Two barrier layers lie one on the other, each with circular pinholes scattered at random and independently of the other layer. Holes of radii $r_1$ and $r_2$ overlap when their centres are closer than $r_1+r_2$. With $n_1$ and $n_2$ holes per unit area, the mean density of overlapping pairs is therefore $n_1n_2\,\pi(r_1+r_2)^2$. Three simpler areas could stand in for $\pi(r_1+r_2)^2$: the opening in either layer, or the result of setting both radii to their geometric mean. The figure divides each estimate by the exact one, so the hole densities cancel.

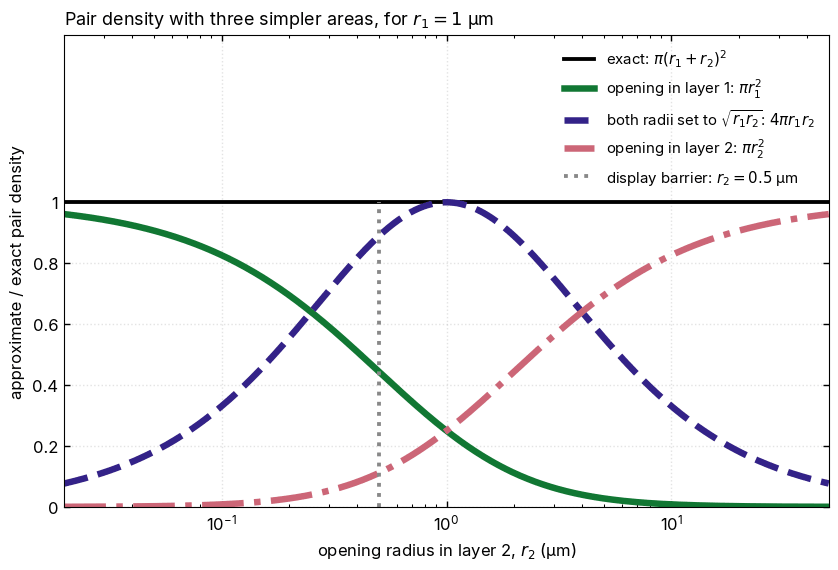

At any $r_2$, the highest of the three coloured curves marks the best substitute. The lead passes from green to dashed blue where $\pi r_1^2=4\pi r_1r_2$, that is, at $r_2=r_1/4$. By symmetry, it passes to salmon at $r_2=4r_1$. So use the geometric mean when the radii differ by less than a factor of four, and the larger opening otherwise. The height of these two crossings is the worst ratio that this rule can give. Since no coloured curve rises above the black line, the rule never overestimates the density of pairs.

The curves also approach the black line differently. Follow the green one to $r_2=0.1$ µm: although the second hole is ten times smaller than the first, about 17% of the pairs are still missing. Their layer-2 centres lie just outside the larger hole, in a ring of width $r_2$. For small $r_2$, the area of this ring, and with it the error, shrinks only in proportion to $r_2$.

The blue curve has a flat top instead. Its shortfall is

$$
1-\frac{4r_1r_2}{(r_1+r_2)^2}=\left(\frac{r_1-r_2}{r_1+r_2}\right)^2,
$$

which is quadratic in the difference between the radii. On the dotted line, where one radius is twice the other, this gives $1/9$. Compare the gap above the blue curve there with the gap above the green one: a mismatch by a factor of two hardly harms the geometric mean, but it ruins the single opening.